# How do I get the disorder scale and the array yield from sixteen valley splittings?

I have valley splittings $E_v$ for 16 quantum dots in silicon wells with an oscillating germanium content. Every dot was read twice, and the readings are called $a_i$ and $b_i$. The values are made up for this exercise and rounded to whole micro-electronvolts. The table gives them in meV.

| Dot | $a_i$ | $b_i$ | Dot | $a_i$ | $b_i$ |
|---|---|---|---|---|---|
| 1 | 0.102 | 0.107 | 9 | 0.063 | 0.060 |
| 2 | 0.183 | 0.165 | 10 | 0.268 | 0.242 |
| 3 | 0.058 | 0.074 | 11 | 0.118 | 0.105 |
| 4 | 0.129 | 0.125 | 12 | 0.038 | 0.047 |
| 5 | 0.036 | 0.029 | 13 | 0.157 | 0.157 |
| 6 | 0.205 | 0.219 | 14 | 0.080 | 0.101 |
| 7 | 0.085 | 0.084 | 15 | 0.191 | 0.197 |
| 8 | 0.153 | 0.143 | 16 | 0.126 | 0.137 |

The energy scale common to all readings has a relative standard error of 3 %. Alloy disorder is supposed to dominate the intervalley coupling.

What is the disorder scale? What is the probability that all 20 dots of a processor made from the same well exceed 0.02 meV? How do the errors carry through, and should I improve the readings or measure more dots?

---

## Answer

Average the products $a_ib_i$, not the squares of single readings. A quarter of that average estimates the mean square $s^2$ of the intervalley coupling, and $s$ fixes the yield. The derivation also separates the reading error from the error of having sampled 16 dots.

### 1. The model and its one scale

Let $\Delta$ be the complex intervalley coupling, with the convention $E_v=2|\Delta|$. Number the atomic layers of the well by $l$, at heights $z_l$, and let the coupling be linear in their germanium content:

$$\Delta=\sum_l w_l e^{-2ik_0z_l}(x_l+\xi_l).$$

Here $k_0$ is the valley wavenumber, $w_l$ is a real weight set by the electron's envelope, $x_l$ is the mean germanium fraction and $\xi_l$ is its random deviation under the dot. The $\xi_l$ are independent, with mean zero and variance $v_l$. For independently occupied lattice sites, $v_l$ is proportional to $x_l(1-x_l)$.

The regime of your question corresponds to two premises.

- The deterministic sum over $x_l$ is set to zero. What remains has mean zero and mean square
$$s^2=\langle|\Delta|^2\rangle=\sum_l w_l^2v_l.$$
- The distribution is Gaussian and circular. Circularity requires
$$\langle\Delta^2\rangle=\sum_l w_l^2v_le^{-4ik_0z_l}=0.$$

The germanium oscillation enters the second premise through $v_l$. For $x_l=\bar x(1+\cos\theta_l)$ with $\theta_l=qz_l$,

$$x_l(1-x_l)=\bar x-\tfrac32\bar x^2+(\bar x-2\bar x^2)\cos\theta_l-\tfrac12\bar x^2\cos2\theta_l .$$

The variance profile thus has components at $q$ and $2q$. Circularity means that the weighted profile $w_l^2v_l$ has no component at $4k_0$.

With these premises the probability density in the complex plane is $e^{-|\Delta|^2/s^2}/(\pi s^2)$. Its real and imaginary parts each have variance $s^2/2$. Integrating over the phase and over $|\Delta|>E/2$ gives

$$P(E_v>E)=\int_{E/2}^{\infty}\frac{2r}{s^2}e^{-r^2/s^2}\,dr=e^{-E^2/(4s^2)}.$$

This is a Rayleigh distribution. Equivalently, $X=E_v^2/(4s^2)$ has the density $e^{-X}$ for $X>0$. Its moments give

$$\langle E_v\rangle=\sqrt\pi\,s,\qquad \langle E_v^2\rangle=4s^2,\qquad \langle E_v^4\rangle=32s^4.$$

If the couplings of $N$ dots are independent and share the same $s$, their probabilities multiply:

$$Y=P(\text{all }E_v>E_{\min})=\exp\!\left(-\frac{NE_{\min}^2}{4s^2}\right).$$

### 2. Two readings give two parameters

Write the readings as $a_i=E_i+\varepsilon_i$ and $b_i=E_i+\eta_i$, where $E_i$ is the splitting of dot $i$. Let the reading errors, rounding included, be independent of each other and of $E_i$, with mean zero and variance $\sigma^2$. The common scale error comes in later.

A squared reading has mean $\langle a_i^2\rangle=4s^2+\sigma^2$, so it mixes the two parameters. The product and the difference separate them:

$$\langle a_ib_i\rangle=4s^2,\qquad \langle(a_i-b_i)^2\rangle=2\sigma^2.$$

With $n=16$ measured dots and $S=\sum_i a_ib_i$, the estimates are

$$\hat s^2=\frac{S}{4n},\qquad \hat\sigma^2=\frac1{2n}\sum_i(a_i-b_i)^2.$$

The table gives $S=$ 0.3069 meV². From this follow

- $\hat s=$ 0.0692 meV,
- $\hat\sigma=$ 0.0088 meV,
- a mean splitting $\sqrt\pi\,\hat s=$ 0.123 meV.

### 3. Do the data fit a Rayleigh distribution?

The mean of all 32 readings gives a second estimate of the same scale:

$$\hat s_{\rm m}=\frac{1}{2n\sqrt\pi}\sum_i(a_i+b_i).$$

Its value is 0.0702 meV. The relative difference $\hat s_{\rm m}/\hat s-1$ is 1.4 %.

To see what difference the model allows, set $\sigma=0$ and linearise in the sampling deviations:

$$\frac{\hat s_{\rm m}}{\hat s}-1\simeq\frac1n\sum_i\left(\frac{2\sqrt{X_i}}{\sqrt\pi}-\frac{X_i}{2}-\frac12\right).$$

The bracket has mean zero. From $\langle X\rangle=1$, $\langle X^{3/2}\rangle=3\sqrt\pi/4$ and $\langle X^2\rangle=2$, its variance is

$$\frac4\pi-\frac32+\frac12-\frac14=\frac4\pi-\frac54 .$$

The expected standard deviation of the relative difference is therefore $\sqrt{(4/\pi-5/4)/n}$, or 3.8 %. Your difference lies within it.

The opposite case is a coupling without disorder, where all dots have the same splitting $E_0$. Then $\hat s_{\rm m}=E_0/\sqrt\pi$ and $\hat s=E_0/2$, so their ratio would be $2/\sqrt\pi$, an excess of 12.8 %. By this measure the data are consistent with the disorder model. The check doesn't prove that the deterministic part is zero.

The 16 measured splittings are compared here with the Rayleigh probability $e^{-E^2/(4\hat s^2)}$ for $\hat s=$ 0.0692 meV. Each point is the mean $(a_i+b_i)/2$ of one dot, and the dot with the $k$-th largest mean is drawn at the fraction $(k-1/2)/n$. The points follow the curve over their whole range, but all of them lie above your threshold of 0.02 meV, so the yield relies on the model's continuation to smaller splittings.

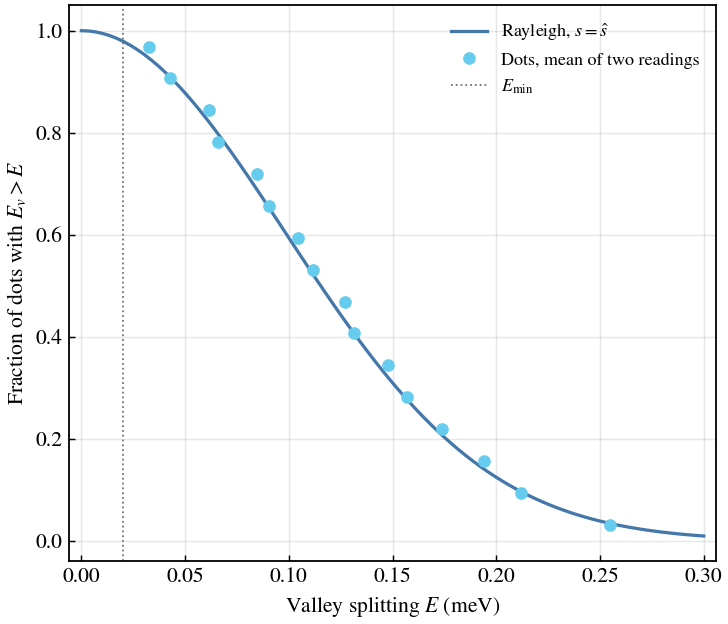

### 4. How the errors reach $s$

**One reading.** Change $a_i$ by $\delta a_i$ and keep everything else fixed. Since $\hat s$ is proportional to $\sqrt S$,

$$\frac{\delta\hat s}{\hat s}=\frac{b_i\,\delta a_i}{2S}.$$

A given error thus counts in proportion to the splitting of its dot. For dot 10, an error of one $\hat\sigma$ in $a_{10}$ shifts $\hat s$ by 0.35 %.

**All readings and the sampling of dots.** For a fixed splitting $E_i$, independence of the errors gives $\langle a_i^2b_i^2\rangle=(E_i^2+\sigma^2)^2$. Now average over dots and subtract the squared mean:

$$\operatorname{Var}(a_ib_i)=32s^4+8s^2\sigma^2+\sigma^4-16s^4=16s^4+8s^2\sigma^2+\sigma^4.$$

Dividing by $16n$ gives the variance of $\hat s^2$. Its relative standard error is

$$\rho=\frac{1}{\sqrt n}\left(1+\frac{\sigma^2}{2s^2}+\frac{\sigma^4}{16s^4}\right)^{1/2}.$$

The 1 in the bracket comes from sampling a finite number of dots. The other terms come from reading them. With the estimates inserted, $\rho=$ 25.10 %. Perfect readings would leave $1/\sqrt n=$ 25.00 %. The reading terms make up 0.81 % of the variance.

**The common energy scale.** If all readings are multiplied by $1+g$, then $\hat s^2$ is multiplied by $(1+g)^2$. To first order its relative error is $2g$, whatever the number of dots. Let $g$ have mean zero and standard deviation $\gamma$, independently of the other errors. Then

$$\rho_{\rm t}=\sqrt{\rho^2+4\gamma^2},\qquad \frac{\delta s}{s}=\frac{\rho_{\rm t}}2.$$

The first-order result is

$$s=\hat s\left(1\pm\frac{\rho_{\rm t}}2\right),$$

that is, **$s$ = 0.0692 ± 0.0089 meV**.

The reading noise has an error too. If $\varepsilon_i$ and $\eta_i$ are Gaussian, $(a_i-b_i)^2/2$ has mean $\sigma^2$ and variance $2\sigma^4$. The relative error of $\hat\sigma$ is then $\sqrt{1/(2n)+\gamma^2}$, which gives $\sigma=$ 0.0088 ± 0.0016 meV.

### 5. How the errors reach the yield

Define the exponent

$$u=\frac{NE_{\min}^2}{4s^2},\qquad Y=e^{-u}.$$

Here $E_{\min}$ is a true energy and carries no scale error. Differentiation with respect to $s^2$ gives

$$\frac{\delta Y}{Y}=u\,\frac{\delta(s^2)}{s^2},\qquad\text{so}\qquad \frac{\sigma_Y}{Y}=u\rho_{\rm t}.$$

The relative error of $s^2$ is multiplied by $u=-\ln Y$. Because $u$ is proportional to $N$, the same data give a larger relative yield error for a larger processor.

For your requirement $u=$ 0.417. One dot passes with probability 0.979, and all 20 pass with probability

**$Y$ = 0.659 ± 0.071.**

#### An interval without linearisation

The sampling error can be carried through without linearisation if $\sigma$ and $\gamma$ are set to zero. Then $S=\sum_iE_i^2$, and $G=S/(4s^2)$ is a sum of $n$ independent variables with density $e^{-X}$. Its density is therefore

$$\frac{G^{n-1}e^{-G}}{(n-1)!}.$$

Let $g_-$ and $g_+$ be the values that cut off equal tails, with a probability of 95 % between them. The inequalities $g_-<S/(4s^2)<g_+$ rearrange to

$$\sqrt{\frac{S}{4g_+}}<s<\sqrt{\frac{S}{4g_-}},\qquad
e^{-NE_{\min}^2g_+/S}<Y<e^{-NE_{\min}^2g_-/S}.$$

For $n=16$ the cuts are $g_-=$ 9.145 and $g_+=$ 24.74. With the measured $S$ inserted, the 95 % confidence intervals are

- $s$ from 0.0557 to 0.0916 meV,
- $Y$ from 0.525 to 0.788.

#### A yield estimate without bias

Under the same two conditions there is an estimate whose average over repeated sets of $n$ dots equals $Y$. Put $T=NE_{\min}^2$ and take

$$\hat Y_0=\left(1-\frac TS\right)^{n-1}\quad(S>T),\qquad \hat Y_0=0\quad(S\le T).$$

With $S=4s^2G$ and $T=4s^2u$, the factor $G^{n-1}$ of the density combines with the bracket:

$$\langle\hat Y_0\rangle=\int_u^\infty\frac{(G-u)^{n-1}e^{-G}}{(n-1)!}\,dG=e^{-u}=Y.$$

The shift $G\to G+u$ does the last integral. Your data give $\hat Y_0=$ 0.673. It differs from the direct value by less than the standard error quoted above.

### 6. Better readings or more dots?

Measure more dots. Removing the reading noise altogether would lower $\rho$ from 25.10 % to 25.00 %, whereas four times as many dots would halve it.

Suppose you want a relative standard error $\tau$ on the yield. Setting $u\rho_{\rm t}=\tau$ and solving for the number of dots gives

$$n=\frac{1+\sigma^2/(2s^2)+\sigma^4/(16s^4)}{(\tau/u)^2-4\gamma^2},\qquad \tau>2\gamma u.$$

The condition on $\tau$ is the limit set by the energy scale, which more dots can't remove. For $\tau=$ 5 % and the present estimates, you need 94 dots.

More measurements sharpen the estimate, but they don't raise the yield. For a target yield $Y_{\rm t}$, inversion of the yield formula gives the disorder scale that the well must have:

$$s_{\rm t}=\frac{E_{\min}}2\sqrt{\frac{N}{\ln(1/Y_{\rm t})}}.$$

At $Y_{\rm t}=$ 90 % this is 0.138 meV. The sum $\sum_lw_l^2v_l$ would have to grow by a factor of 3.96 over its estimated value, with the deterministic part still zero and the distribution still circular.